# Static response of a Fermi liquid to a deformation of its Fermi surface

A static, uniform field that lowers the energy of electrons moving in some directions and raises it in others deforms the Fermi surface. Through the interaction between the electrons, this deformation shifts their energies again, so the final shape must be found self-consistently. We derive the linear response for a Fermi surface of general shape and specialize it to a deformation of angular momentum $l$ on a sphere and on a circle. We then evaluate it for a d-wave field in a model two-dimensional channel.

## 1. Premises and conventions

**P1. The liquid.** The system is a normal Fermi liquid at zero temperature in $D=2$ or $3$ dimensions, with one spin-degenerate band. Its low-lying states are labelled by quasiparticle occupations $n_{\mathbf k}$, equal for the two spins. The dispersion $\varepsilon_{\mathbf k}$ is that of a quasiparticle added to the undisturbed ground state, so it already contains the interaction with the filled Fermi sea. With $\mu$ the chemical potential and $\Theta$ the unit step, we write

$$\xi_{\mathbf k}=\varepsilon_{\mathbf k}-\mu,\qquad n^0_{\mathbf k}=\Theta(-\xi_{\mathbf k}),\qquad \delta n_{\mathbf k}=n_{\mathbf k}-n^0_{\mathbf k}.$$

A sum over states, taken per unit volume (per unit area for $D=2$) and including both spins, is abbreviated as

$$\int_{\mathbf k}\equiv 2\int\frac{d^Dk}{(2\pi)^D}.$$

**P2. The Fermi surface.** The dispersion is smooth. The surface $\xi_{\mathbf k}=0$ is closed, and the speed $v=|\nabla_{\mathbf k}\varepsilon|/\hbar$ is nonzero everywhere on it.

**P3. The field.** At frozen occupations, the field shifts the quasiparticle energy by

$$\delta\varepsilon^{\rm ext}_{\mathbf k}=-h\,\phi_{\mathbf k}.$$

The amplitude $h$ is an energy. The form factor $\phi_{\mathbf k}$ is real, smooth and dimensionless. The field is thus defined by its action on the quasiparticles.

**P4. The energy.** Let $\Omega$ be the energy minus $\mu$ times the particle number, per unit volume. Measured from the undeformed sea in the same field, it has Landau's form

$$\delta\Omega=\int_{\mathbf k}(\xi_{\mathbf k}-h\phi_{\mathbf k})\,\delta n_{\mathbf k}+\frac12\int_{\mathbf k}\int_{\mathbf k'}f_{\mathbf k\mathbf k'}\,\delta n_{\mathbf k}\,\delta n_{\mathbf k'}.\tag{1}$$

The spin-averaged interaction $f_{\mathbf k\mathbf k'}$ is real, smooth and symmetric in its arguments. Its unit is energy times volume (energy times area for $D=2$). A compensating background keeps the system neutral, so (1) contains no charging energy.

**P5. The equilibrium.** The chemical potential is fixed, except in Section 7. The equilibrium state is the local minimum of $\Omega$ that joins the undisturbed state continuously as $h\to0$.

We want the quasiparticle moment that couples to the field, and its susceptibility:

$$Q=\int_{\mathbf k}\phi_{\mathbf k}\,\delta n_{\mathbf k},\qquad \chi_\phi=\lim_{h\to0}\frac{Q}{h}.\tag{2}$$

The results below hold under P1 to P5, together with the stability condition found in Section 4.

## 2. From sums over states to Fermi-surface averages

Label a state near the Fermi surface by the nearest surface point $s$ and by its energy $\xi$. A step $dk_\perp$ along the normal changes the energy by $d\xi=\hbar v\,dk_\perp$. Because $v\neq0$, this relation can be inverted, and at the surface

$$d^Dk=dS\,dk_\perp=\frac{dS\,d\xi}{\hbar v(s)}.$$

Here $dS$ is an element of area for $D=3$ and of arc length for $D=2$. The density of states at the Fermi level, for both spins, is therefore

$$N(0)=\int_{\mathbf k}\delta(\xi_{\mathbf k})=\frac{2}{(2\pi)^D\hbar}\oint\frac{dS}{v}.\tag{3}$$

Each patch of the surface contributes in proportion to $dS/v$: a slow patch holds more states per unit energy than a fast patch of the same size. We use this weight to define an average and an inner product of real functions,

$$\langle g\rangle=\frac{\oint g\,dS/v}{\oint dS/v}=\frac{1}{N(0)}\int_{\mathbf k}\delta(\xi_{\mathbf k})\,g_{\mathbf k},\qquad \langle g_1|g_2\rangle=\langle g_1g_2\rangle.\tag{4}$$

The average is normalized so that $\langle1\rangle=1$. For a function $X$ confined to a thin shell around the surface, to leading order in the shell thickness,

$$\int_{\mathbf k}X=N(0)\left\langle\int d\xi\,X(s,\xi)\right\rangle.\tag{5}$$

Finally we define the dimensionless kernel $F(s,s')=N(0)f(s,s')$ and the operator

$$(\hat Fg)(s)=\big\langle F(s,s')\,g(s')\big\rangle_{s'},\tag{6}$$

where the subscript names the variable that is averaged. Since $f$ is symmetric and both variables carry the same weight, $\langle g_1|\hat Fg_2\rangle=\langle \hat Fg_1|g_2\rangle$. The operator is self-adjoint in the inner product (4).

## 3. The energy of a deformation

The derivative of (1) with respect to an occupation is the full quasiparticle energy, measured from $\mu$:

$$\tilde\xi_{\mathbf k}=\xi_{\mathbf k}-h\phi_{\mathbf k}+\int_{\mathbf k'}f_{\mathbf k\mathbf k'}\,\delta n_{\mathbf k'}.\tag{7}$$

At a minimum of $\Omega$, states with $\tilde\xi<0$ are full and states with $\tilde\xi>0$ are empty, since otherwise a change of occupation would lower $\Omega$. The disturbed state is therefore again a filled sea, with a displaced boundary.

Let that boundary lie at the unperturbed energy $\xi=u(s)$. The function $u$ is the deformation expressed as an energy. To first order the corresponding displacement in wave vector is

$$\delta k_\perp(s)=\frac{u(s)}{\hbar v(s)},\tag{8}$$

counted positive toward the empty states. The change of occupation is

$$\delta n(s,\xi)=\Theta\big(u(s)-\xi\big)-\Theta(-\xi).$$

For $u>0$ it equals $+1$ on $0<\xi<u$. For $u<0$ it equals $-1$ on $u<\xi<0$. Both cases give

$$\int d\xi\,\delta n=u,\qquad \int d\xi\,\xi\,\delta n=\frac{u^2}{2}.\tag{9}$$

The second integral is positive for either sign of $u$: adding particles above $\mu$ and removing particles below $\mu$ both raise $\Omega$. It also shows that the term in $\xi\,\delta n$, although linear in $\delta n$, is quadratic in the deformation. It is of the same order as the interaction term, and both must be kept.

Now insert (5) and (9) into (1), counting $u$ as first order in $h$. Across the shell, $\phi$, $f$ and the weight $dS/v$ vary by amounts of first order in $u$. Each term of (1) is already of second order, so this variation enters at third order, and we may use the values on the surface. The three terms become

$$\int_{\mathbf k}\xi\,\delta n=\frac{N(0)}{2}\langle u|u\rangle,\qquad -h\int_{\mathbf k}\phi\,\delta n=-N(0)\,h\,\langle\phi|u\rangle,$$

$$\frac12\int_{\mathbf k}\int_{\mathbf k'}f\,\delta n\,\delta n'=\frac{N(0)^2}{2}\big\langle u(s)f(s,s')u(s')\big\rangle_{s,s'}=\frac{N(0)}{2}\langle u|\hat Fu\rangle.$$

Their sum, and the moment (2), are

$$\delta\Omega=N(0)\left[\frac12\langle u|(1+\hat F)u\rangle-h\langle\phi|u\rangle\right],\qquad Q=N(0)\langle\phi|u\rangle.\tag{10}$$

Change $u$ by a small function $\eta$. Because $\hat F$ is self-adjoint, the first-order change of $\delta\Omega$ is $N(0)\langle\eta|(1+\hat F)u-h\phi\rangle$. It vanishes for every $\eta$ when

$$(1+\hat F)\,u=h\,\phi.\tag{11}$$

Equation (7) leads to the same condition. On the new boundary it reads $\tilde\xi=u-h\phi+\hat Fu$, and (11) sets this to zero. The boundary moves until the full quasiparticle energy on it equals $\mu$.

## 4. Solution for a general Fermi surface

The kernel is real, symmetric and continuous on a closed surface of finite weight. By the Hilbert–Schmidt theorem, $\hat F$ then has real eigenvalues and a complete orthonormal set of real eigenfunctions,

$$\hat F\psi_j=\lambda_j\psi_j,\qquad\langle\psi_i|\psi_j\rangle=\delta_{ij}.$$

Completeness requires that the set include the eigenfunctions with $\lambda_j=0$. Expand the deformation as $u=\sum_ju_j\psi_j$. Orthonormality separates (10) into independent terms:

$$\delta\Omega=N(0)\sum_j\left[\frac12(1+\lambda_j)\,u_j^2-h\,\langle\phi|\psi_j\rangle\,u_j\right].\tag{12}$$

At $h=0$, this energy is positive for every nonzero deformation if and only if

$$1+\lambda_j>0\quad\text{for all }j.\tag{13}$$

This is the Pomeranchuk stability condition, which we assume from here on. If some $1+\lambda_j$ were negative, a deformation along $\psi_j$ would lower the energy without any field, and the undisturbed surface would not be a minimum.

Under (13), each term of (12) is an upward parabola with its minimum at

$$u_j=\frac{h\,\langle\phi|\psi_j\rangle}{1+\lambda_j}.$$

Substituting into $Q=N(0)\sum_j\langle\phi|\psi_j\rangle u_j$ and dividing by $h$ gives the general result:

$$\boxed{\;\chi_\phi=N(0)\sum_j\frac{|\langle\phi|\psi_j\rangle|^2}{1+\lambda_j}\;}\tag{14}$$

Three consequences follow.

**No interaction.** If all $\lambda_j$ vanish, Parseval's identity $\sum_j|\langle\phi|\psi_j\rangle|^2=\langle\phi^2\rangle$ reduces (14) to

$$\chi^0_\phi=N(0)\langle\phi^2\rangle.\tag{15}$$

**Enhancement and suppression.** The interaction multiplies the contribution of mode $j$ by $1/(1+\lambda_j)$. A negative eigenvalue enhances it and a positive one suppresses it. As $\lambda_j\to-1$ the susceptibility diverges, provided the overlap $\langle\phi|\psi_j\rangle$ stays nonzero. A mode orthogonal to $\phi$ contributes nothing.

**A lower bound.** The minimum of (12) is $\delta\Omega=-\chi_\phi h^2/2$. Suppose that we force the deformation to copy the field, $u=b\phi$, and minimize (10) over the single number $b$. This gives $b=h\langle\phi^2\rangle/(\langle\phi^2\rangle+\langle\phi|\hat F\phi\rangle)$ and $\delta\Omega=-N(0)\,hb\langle\phi^2\rangle/2$. A restricted minimum cannot lie below the unrestricted one, so

$$\chi_\phi\ \ge\ \frac{N(0)\,\langle\phi^2\rangle^2}{\langle\phi^2\rangle+\langle\phi|\hat F\phi\rangle}.\tag{16}$$

Equality holds when $\phi$ is an eigenfunction of $\hat F$, because the solution of (11) is then proportional to $\phi$.

## 5. The sphere: angular momentum $l$

Take an isotropic liquid in three dimensions, with Fermi wave number $k_F$ and speed $v_F=\hbar k_F/m^*$, which defines the effective mass $m^*$. Equation (3) gives

$$N(0)=\frac{2}{(2\pi)^3\hbar}\,\frac{4\pi k_F^2}{v_F}=\frac{m^*k_F}{\pi^2\hbar^2}.$$

The speed is constant, so (4) is the plain average over directions. By isotropy the kernel is a function of the angle $\gamma$ between the two wave vectors. We define the Landau parameters $F_l$ by the Legendre expansion

$$F(\cos\gamma)=\sum_{l=0}^\infty F_l\,P_l(\cos\gamma),\tag{17}$$

with no factor $2l+1$ in front of $F_l$.

Let the two directions have polar angles $\theta,\theta'$ and azimuths $\varphi,\varphi'$. The addition theorem for spherical harmonics states that

$$P_l(\cos\gamma)=\frac{4\pi}{2l+1}\sum_{m=-l}^{l}Y_{lm}(\theta,\varphi)\,Y^*_{lm}(\theta',\varphi').$$

Insert it into (17) and apply (6) to one harmonic. The average over directions is the integral over solid angle divided by $4\pi$, and the $Y_{lm}$ are orthonormal under that integral. A single term survives:

$$\hat F\,Y_{lm}=\frac{F_l}{2l+1}\,Y_{lm},\qquad\text{so}\qquad\lambda_l=\frac{F_l}{2l+1}.\tag{18}$$

The harmonics are complete, so these are all the eigenvalues. The stability condition (13) becomes $F_l>-(2l+1)$.

Now choose the field $\delta\varepsilon^{\rm ext}=-hP_l(\cos\theta)$. Its form factor is proportional to $Y_{l0}$ and is therefore an eigenfunction. Its mean square is

$$\langle P_l^2\rangle=\frac12\int_{-1}^1P_l(z)^2\,dz=\frac1{2l+1}.$$

The normalized eigenfunction is $\psi=\sqrt{2l+1}\,P_l$, and the squared overlap is $|\langle P_l|\psi\rangle|^2=1/(2l+1)$. All other overlaps vanish. The sum (14) then equals $N(0)/(2l+1)$ divided by $1+F_l/(2l+1)$, that is,

$$\boxed{\;\int_{\mathbf k}P_l(\cos\theta)\,\delta n_{\mathbf k}=\chi_l\,h,\qquad\chi_l=\frac{N(0)}{2l+1+F_l}\;}\tag{19}$$

to first order in $h$. The deformation itself is $u=hP_l(\cos\theta)/(1+\lambda_l)$.

For $l=0$ the field lowers all energies by $h$, which in (1) is the same as raising $\mu$ by $h$. The moment $Q$ is then the change of the particle density $n$, and $\partial n/\partial\mu=N(0)/(1+F_0)$.

## 6. The circle: an isotropic two-dimensional channel

For $D=2$ and a circular Fermi surface, (3) gives $N(0)=m^*/(\pi\hbar^2)$. We define the two-dimensional Landau parameters by

$$F(\theta-\theta')=\sum_{l=0}^\infty F_l\cos l(\theta-\theta').$$

Write $\cos l(\theta-\theta')=\cos l\theta\cos l\theta'+\sin l\theta\sin l\theta'$. For $l\ge1$, the functions $\cos l\theta$ and $\sin l\theta$ have mean square $1/2$ and are orthogonal to each other and to the other harmonics. Both are thus eigenfunctions with $\lambda_l=F_l/2$, while the constant has $\lambda_0=F_0$. For $\phi=\cos l\theta$, equation (14) gives

$$\chi_0=\frac{N(0)}{1+F_0},\qquad\chi_l=\frac{N(0)}{2+F_l}\quad(l\ge1).\tag{20}$$

The quantum capacitance per unit area, defined as $e^2\,\partial n/\partial\mu$ with $e$ the elementary charge, is $e^2\chi_0$. It is the $l=0$ member of this family of responses.

## 7. Fixed density instead of fixed chemical potential

If the particle number is fixed, $\mu$ shifts by some $\delta\mu$. This shift acts as a second field with form factor $1$, so (11) becomes $(1+\hat F)u=h\phi+\delta\mu$. For any two form factors $p$ and $q$, define

$$\chi_{pq}=N(0)\,\langle p|(1+\hat F)^{-1}q\rangle=\chi_{qp}.$$

The density change is $N(0)\langle u\rangle=\chi_{1\phi}h+\chi_{11}\delta\mu$. Setting it to zero gives $\delta\mu=-h\chi_{1\phi}/\chi_{11}$. Inserting this into $Q=\chi_{\phi\phi}h+\chi_{1\phi}\delta\mu$ yields

$$\chi_\phi\big|_n=\chi_\phi-\frac{\chi_{1\phi}^2}{\chi_{11}}.\tag{21}$$

On the sphere and the circle, $\chi_{1\phi}=0$ for $l\ge1$ by orthogonality. It also vanishes whenever a symmetry of the band and of the interaction reverses the sign of $\phi$. Such a symmetry preserves the weight $dS/v$ and commutes with $\hat F$, so $(1+\hat F)^{-1}\phi$ is odd under it and averages to zero. In these cases the responses at fixed density and at fixed chemical potential are equal.

## 8. Numerical illustration: a d-wave field in a square-lattice channel

### The model

Consider a model conducting layer on a square lattice of spacing $a$. With $x=k_xa$ and $y=k_ya$, its quasiparticle band is

$$\varepsilon_{\mathbf k}=-2t(\cos x+\cos y).$$

We assume $a$ = 0.4 nm, a hopping energy $t$ = 100 meV and $\mu$ = −100 meV. All results of this section belong to this model.

The Fermi surface is the curve $\cos x+\cos y=c$, with $c=-\mu/2t$ = 0.500. The velocity vanishes where $\sin x=\sin y=0$, which requires $c=0$ or $c=\pm2$. For $0<c<2$ the surface is thus a closed pocket around the zone centre that satisfies P2.

The field makes the two axes inequivalent, changing the hopping to $t+\delta t$ along $x$ and $t-\delta t$ along $y$. The energy shift is $-2\delta t(\cos x-\cos y)$, so

$$h=2\,\delta t,\qquad\phi=\cos x-\cos y.$$

Near the zone centre $\phi\to-\tfrac12(ka)^2\cos2\theta$, which identifies it as a d-wave ($l=2$) form factor. For the interaction we assume

$$f_{\mathbf k\mathbf k'}=a^2\left(-U_1\,\phi_{\mathbf k}\phi_{\mathbf k'}+U_3\,\phi_{\mathbf k}^3\phi_{\mathbf k'}^3\right),\tag{22}$$

with assumed strengths $U_1$ = 500 meV and $U_3$ = 100 meV. The mirror $x\leftrightarrow y$ preserves the band and the interaction and reverses $\phi$. By Section 7, the results hold at fixed density too.

### Density of states and moments

In the quadrant $0<x,y<\pi$, change variables to $\sigma=\cos x+\cos y$ and $\phi$. The Jacobian has magnitude $2\sin x\sin y$. On the Fermi surface, $\cos x=(c+\phi)/2$ and $\cos y=(c-\phi)/2$, so

$$2\sin x\sin y=\frac R2,\qquad R=\sqrt{(A^2-\phi^2)(B^2-\phi^2)},$$

where $A=2-c$, $B=2+c$ and $|\phi|\le A$. The four quadrants contribute equally, and the integral of $\delta(\xi)$ over $\sigma$ supplies a factor $1/2t$. For any function $g(\phi)$, equation (4) becomes

$$N(0)\langle g\rangle=\frac{2}{\pi^2a^2t}\int_{-A}^{A}\frac{g(\phi)\,d\phi}{R}.\tag{23}$$

Substitute $\phi=A\sin\alpha$ and define the parameter $m=A^2/B^2$. Then $d\phi/R=d\alpha/(B\sqrt{1-m\sin^2\alpha})$ and $\phi^2=B^2[1-(1-m\sin^2\alpha)]$. Let $K$ and $E$ be the complete elliptic integrals, that is, the integrals of $(1-m\sin^2\alpha)^{-1/2}$ and $(1-m\sin^2\alpha)^{1/2}$ from $0$ to $\pi/2$. With the moments $M_r=\langle\phi^r\rangle$, the choices $g=1$ and $g=\phi^2$ give

$$N(0)=\frac{4K}{\pi^2a^2tB},\qquad M_2=B^2\left(1-\frac EK\right).$$

Since $R$ vanishes at $\phi=\pm A$, the derivative of $\phi^rR$ integrates to zero over the interval. Carrying out the derivative gives

$$(r+2)M_{r+3}=(r+1)(A^2+B^2)M_{r+1}-rA^2B^2M_{r-1}.$$

With $M_0=1$, the cases $r=1$ and $r=3$ supply $M_4$ and $M_6$. The values are:

| Quantity | Value |
|---|---|
| $N(0)$ | 1.77 × 10¹⁵ eV⁻¹ cm⁻² |
| $M_2$ | 1.188 |
| $M_4$ | 2.042 |
| $M_6$ | 3.867 |
| $G_1=N(0)a^2U_1$ | 1.419 |
| $G_3=N(0)a^2U_3$ | 0.2838 |

### Eigenvalues and overlaps

By (6) and (22), $\hat Fg=-G_1\phi\,\langle\phi|g\rangle+G_3\phi^3\langle\phi^3|g\rangle$. Functions orthogonal to both $\phi$ and $\phi^3$ have eigenvalue zero and no overlap with the field, so they drop out of (14). On a combination $b_1\phi+b_3\phi^3$, the operator acts on the column $(b_1,b_3)$ through the matrix

$$L=\begin{pmatrix}-G_1M_2&-G_1M_4\\ G_3M_4&G_3M_6\end{pmatrix}.$$

Its trace is $\tau=G_3M_6-G_1M_2$. Its determinant is $-G_1G_3\Gamma$, where $\Gamma=M_2M_6-M_4^2$ is positive by the Cauchy–Schwarz inequality. The eigenvalues therefore have opposite signs:

$$\lambda_\pm=\frac\tau2\pm\sqrt{\frac{\tau^2}{4}+G_1G_3\Gamma}.$$

The weights $W_\pm=|\langle\phi|\psi_\pm\rangle|^2$ follow from expanding $\langle\phi|\phi\rangle$ and $\kappa=\langle\phi|\hat F\phi\rangle$ in the two modes:

$$W_-+W_+=M_2,\qquad\lambda_-W_-+\lambda_+W_+=\kappa=-G_1M_2^2+G_3M_4^2.$$

Hence $W_-=(\lambda_+M_2-\kappa)/(\lambda_+-\lambda_-)$ and $W_+=M_2-W_-$.

| Mode | $\lambda$ | $W$ | $W/(1+\lambda)$ |
|---|---|---|---|
| $\psi_-$ | -0.800 | 1.057 | 5.285 |
| $\psi_+$ | 0.212 | 0.131 | 0.108 |

Both eigenvalues exceed $-1$, so the model is stable. Adding the last column and multiplying by $N(0)$, as (14) prescribes, gives

$\chi_\phi$ = 9.57 × 10¹⁵ eV⁻¹ cm⁻².

This is 4.54 times the value (15) for the same band without the interaction $f$. The bound (16), which forces the deformation to copy the field, reaches 71 percent of the full result.

The plot below shows the full susceptibility (14) and the bound (16), both divided by $\chi_\phi^0$, as the attraction $U_1$ is varied with the band and $U_3$ = 100 meV held fixed. At small $U_1$ the repulsion $U_3$ suppresses the response below its value without interaction, and the bound lies close to the full result. At larger $U_1$ the response is enhanced and pulls away from the bound, growing without limit as $\lambda_-$ approaches $-1$ at $U_1$ = 565 meV, just beyond the plotted range.

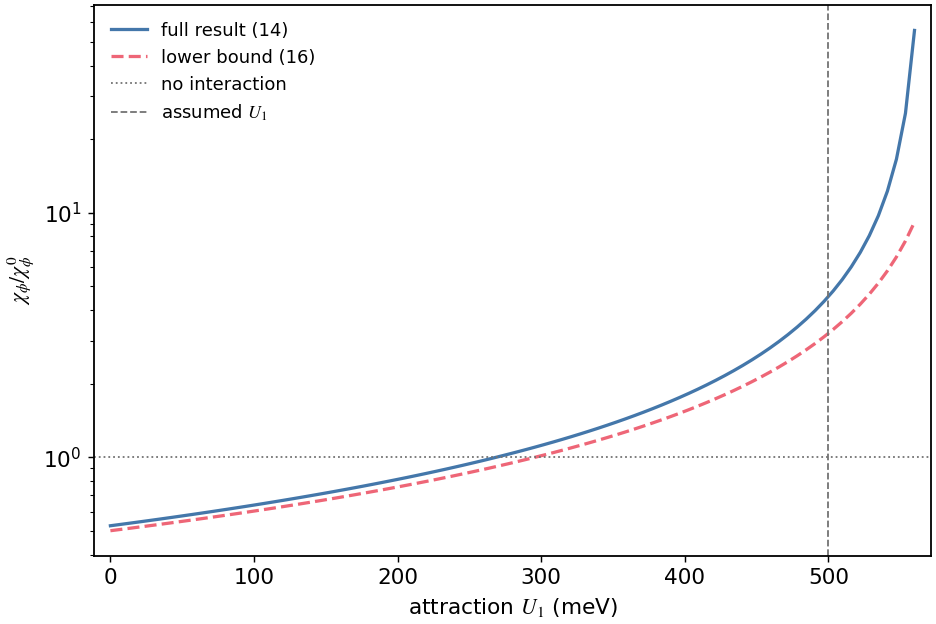

### The deformed surface

To find the shape, put $u=h(b_1\phi+b_3\phi^3)$ into (11). The matrix $1+L$ must map $(b_1,b_3)$ onto $(1,0)$, so

$$b_1=\frac{1+G_3M_6}{\Delta},\qquad b_3=-\frac{G_3M_4}{\Delta},$$

$$\Delta=\det(1+L)=1+G_3M_6-G_1(M_2+G_3\Gamma).$$

Equation (10) then gives the mode sum in closed form, $\chi_\phi=N(0)(M_2+G_3\Gamma)/\Delta$. With the band and $U_3$ held fixed, $\Delta$ vanishes and $\lambda_-$ reaches $-1$ at $G_1=(1+G_3M_6)/(M_2+G_3\Gamma)$. The model therefore becomes unstable to a spontaneous d-wave deformation above $U_1$ = 565 meV.

At the assumed $U_1$, apply $\delta t$ = 0.1 meV, so that $h$ = 0.200 meV. The induced moment in linear response is $Q$ = 1.91 × 10¹² cm⁻². The Fermi surface crosses the $k_y$ axis at $y_F=\arccos(c-1)$, where $\phi=A$ and $\hbar v=2ta\sin y_F$. The deformation there is $u=h(b_1A+b_3A^3)$ = 0.982 meV.

By (8), the Fermi wave number along $k_y$ grows by the fraction $u/(2t\,y_F\sin y_F)$, which is 0.271 percent. Since $u$ is odd in $\phi$, it shrinks by the same fraction along $k_x$. To first order in $h$, the points on the zone diagonals stay fixed and the enclosed area is unchanged.